APPENDIX A. ESCAPE AND DELAYED RECOMBINATION OF AN ISOLATED FRENKEL PAIR

A1. Premises and conventions

An implanted ion leaves one self-interstitial I and one vacancy V at separation r₀ in a crystal held at temperature T. The pair obeys the following premises.

(i) Both defects are neutral and exert no force on each other beyond the capture radius r_c, with r_c < r₀.
(ii) Each defect performs continuous, isotropic diffusion, independently of the other, with diffusivities D_I and D_V.
(iii) The pair recombines at once when the separation first equals r_c.
(iv) The crystal is unbounded, and no other defect or sink takes part up to the time t considered.

The diffusivity of a single defect is defined by its mean square displacement in free motion, ⟨|Δr|²⟩ = 6D_j t, with j = I or V. Along each Cartesian axis the variance is then 2D_j t. The recombined fraction f(t) is the probability that capture has occurred by time t, and d = r₀ − r_c is the gap that must be closed.

The numerical case is a model of a close pair in germanium at T = 100 K, with r₀ = 1 nm. The capture radius is assumed to be r_c = 0.6 nm. The diffusivities follow D_j = D₀_j exp(−E_j/k_BT), with these assumed parameters:

Interstitial: D₀_I = 0.001 cm²/s, E_I = 0.20 eV
Vacancy: D₀_V = 0.002 cm²/s, E_V = 0.21 eV

They give D_I = 8.33 × 10⁻¹⁴ cm²/s and D_V = 5.22 × 10⁻¹⁴ cm²/s. All fractions and times below are results of this model.

The next ion is taken to damage the same region after an interval t. Then f(t) is the fraction of such pairs removed by dynamic annealing between the two ions, and 1 − f(t) is the fraction still present when the second one arrives.

A2. Incorrect attempt: the result of this section is wrong

Place the origin on the vacancy and let r be the position of the interstitial relative to it. The interstitial diffuses with D_I, so the probability density P(r, t) of the separation is taken to obey

∂P/∂t = D_I ∇²P for r > r_c, with P = 0 at r = r_c. (W1)

For a spherically averaged start at r₀, the function u = rP obeys a one-dimensional diffusion equation. A negative image source at 2r_c − r₀ makes u vanish at r_c. The flux into the capture sphere, integrated over time, gives

f_I(t) = (r_c/r₀) erfc[d/√(4D_I t)]. (W2)

For t = 2 ms this yields a recombined fraction of 0.0170. The attempt concludes that a fraction 0.983 of the pairs is still present when the next ion arrives. Both numbers are wrong.

A3. The symptom

The capture condition |r_I − r_V| = r_c does not change when the two defects exchange their names. The origin can therefore be placed on the interstitial instead. The reasoning of A2 then describes a vacancy that diffuses with D_V toward a fixed target, and it gives

f_V(t) = (r_c/r₀) erfc[d/√(4D_V t)].

At the same t = 2 ms this equals 0.00338, whereas (W2) gave 0.0170. One event in one pair has been assigned two different probabilities, so the reasoning contains an error.

A limiting case shows the same fault. Let D_I tend to zero while D_V stays finite. Equation (W2) then gives f_I = 0 at every finite time, although the vacancy still moves and can reach the interstitial.

The final fraction does not reveal the slip. As t → ∞ the argument of erfc tends to zero for any positive diffusivity, and f_I and f_V both tend to r_c/r₀.

A4. The faulty line

The fault lies in (W1). An origin fixed to the vacancy moves with the vacancy, so the displacement measured from it is Δr_I − Δr_V. In free motion the two displacements are independent and have zero mean. Their variances add along each axis:

2D_I t + 2D_V t = 2(D_I + D_V)t.

The separation vector therefore diffuses with

D = D_I + D_V. (1)

Equation (W1) keeps the first term and drops the second, which is justified if D_V = 0. The image source and the flux integral of A2 are sound once D replaces D_I. The next section derives this with the capture condition included.

A5. Mended derivation

Step 1: equation for the pair. Let p(r_I, r_V, t) be the joint density of the two positions for pairs that have not recombined. Independent diffusion gives

∂p/∂t = D_I ∇_I² p + D_V ∇_V² p for |r_I − r_V| > r_c. (2)

Introduce the separation r and a weighted centre s:

r = r_I − r_V, s = (D_V r_I + D_I r_V)/D.

The Jacobian of this change of variables is 1, since each axis contributes the determinant D_I/D + D_V/D = 1. The chain rule gives

∇_I = ∇_r + (D_V/D)∇_s, ∇_V = −∇_r + (D_I/D)∇_s.

In the sum D_I ∇_I² + D_V ∇_V² the mixed terms are +2(D_I D_V/D)∇_r·∇_s and −2(D_I D_V/D)∇_r·∇_s, which cancel. What remains is

D_I ∇_I² + D_V ∇_V² = D ∇_r² + (D_I D_V/D) ∇_s². (3)

The capture condition involves r alone. Integration of (2) over all s therefore removes the last term of (3), because p and its gradient vanish at infinite s. The density P(r, t) of the separation obeys

∂P/∂t = D ∇²P for r > r_c, with P = 0 at r = r_c. (4)

This equation replaces (W1).

Step 2: solution. The capture surface is a sphere, so the capture probability depends on the initial distance and not on the initial direction. The start may be averaged over directions:

P(r, 0) = δ(r − r₀)/(4πr₀²).

With u = rP, equation (4) becomes

∂u/∂t = D ∂²u/∂r², u(r_c, t) = 0, u(r, 0) = δ(r − r₀)/(4πr₀).

The source at r₀ and its negative image at 2r_c − r₀ give

u = {exp[−(r − r₀)²/(4Dt)] − exp[−(r + r₀ − 2r_c)²/(4Dt)]} / [4πr₀ √(4πDt)]. (5)

The two exponentials are equal at r = r_c, so the boundary condition holds. The image lies at a distance smaller than r_c and adds no source to the region r > r_c.

Step 3: recombination rate. The probability captured per unit time is the inward flux through the sphere:

J(t) = 4πr_c² D (∂P/∂r) at r = r_c.

Since u vanishes there, ∂P/∂r = (∂u/∂r)/r_c. Each exponential in (5) contributes the same positive slope, and the result is

J(t) = (r_c/r₀) · d/√(4πDt³) · exp[−d²/(4Dt)]. (6)

Step 4: recombined fraction. Integrate (6) from 0 to t with the variable y = d/√(4Dt′), where t′ is the integration time. Then J dt′ = −(r_c/r₀)(2/√π) exp(−y²) dy, and y runs from infinity down to d/√(4Dt). Hence

f(t) = (r_c/r₀) erfc[(r₀ − r_c)/√(4Dt)], D = D_I + D_V. (7)

The result is unchanged when I and V are exchanged, so the contradiction of A3 is gone.

Step 5: escape. As t → ∞, erfc tends to 1 and f tends to r_c/r₀. The probability that the pair never recombines is

p_esc = 1 − r_c/r₀. (8)

In the model p_esc = 0.40. Under premises (i) to (iv) it depends on neither diffusivity. Temperature enters (8) through r_c if the capture radius itself depends on temperature.

Step 6: delay. The fraction that has yet to recombine after time t is

r_c/r₀ − f(t) = (r_c/r₀) erf[d/√(4Dt)]. (9)

Since erf(y) approaches 2y/√π for small y, (9) approaches (r_c/r₀) d/√(πDt) at late times. The delayed recombination thus decays as t^(−1/2).

The median delay of the pairs that do recombine follows from erfc(z) = 1/2, whose root is z = 0.4769:

t_med = d²/(4Dz²). (10)

Their mean delay is infinite, because tJ(t) falls as t^(−1/2) and its time integral grows without bound.

A6. Size of the error in the model at 100 K

The sum of the diffusivities is D = 1.35 × 10⁻¹³ cm²/s, which is 1.63 times D_I. For t = 2 ms, equation (7) gives f = 0.0514, whereas (W2) gave 0.0170. The correct fraction is 3.02 times the wrong one.

The comparison for three intervals between ions is as follows.

Interval (ms) | f_I, wrong | f, correct | shortfall of f_I (%)
2 | 0.0170 | 0.0514 | 66.9
20 | 0.293 | 0.352 | 16.8
200 | 0.496 | 0.518 | 4.29

The relative shortfall decreases down the table. It tends to zero at infinite time, where both fractions reach r_c/r₀.

The damage carried over to the next ion is overstated accordingly. At t = 20 ms the surviving fraction is 0.648, while the incorrect attempt gives 0.707, too large by 9.13 %.

Times are affected by a constant factor. Equations (7) and (W2) depend on time through Dt and D_I t respectively, so the time at which any given fraction below r_c/r₀ is reached is overstated by

D/D_I = 1 + D_V/D_I. (11)

The median delay is 13.0 ms by (10), and the use of D_I alone stretches it to 21.1 ms.

At late times the fraction yet to recombine varies as the inverse square root of the diffusivity. The slip therefore overstates it by a factor that tends to √(D/D_I) = 1.28. The escape probability (8) is unaffected: the slip changes when the pairs recombine and leaves unchanged how many eventually do.

How does the slip alter the course of recombination in time? The recombined fraction is plotted against time from (7) and from (W2), for the model pair with T = 100 K, r₀ = 1 nm and r_c = 0.6 nm. On the logarithmic time axis the wrong curve is the correct one shifted to later times by the constant factor 1.63, and both approach the same limit r_c/r₀.

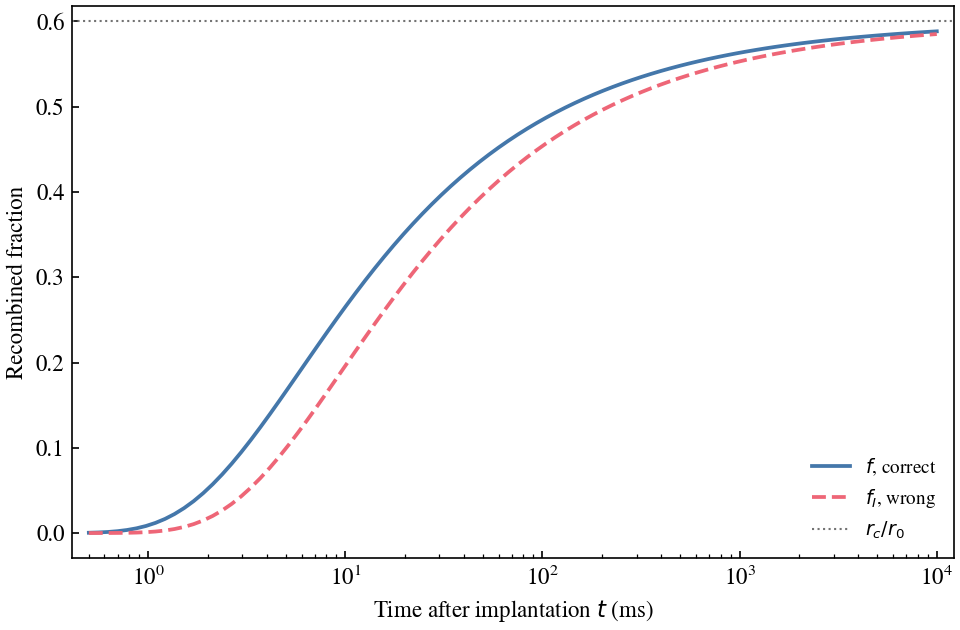

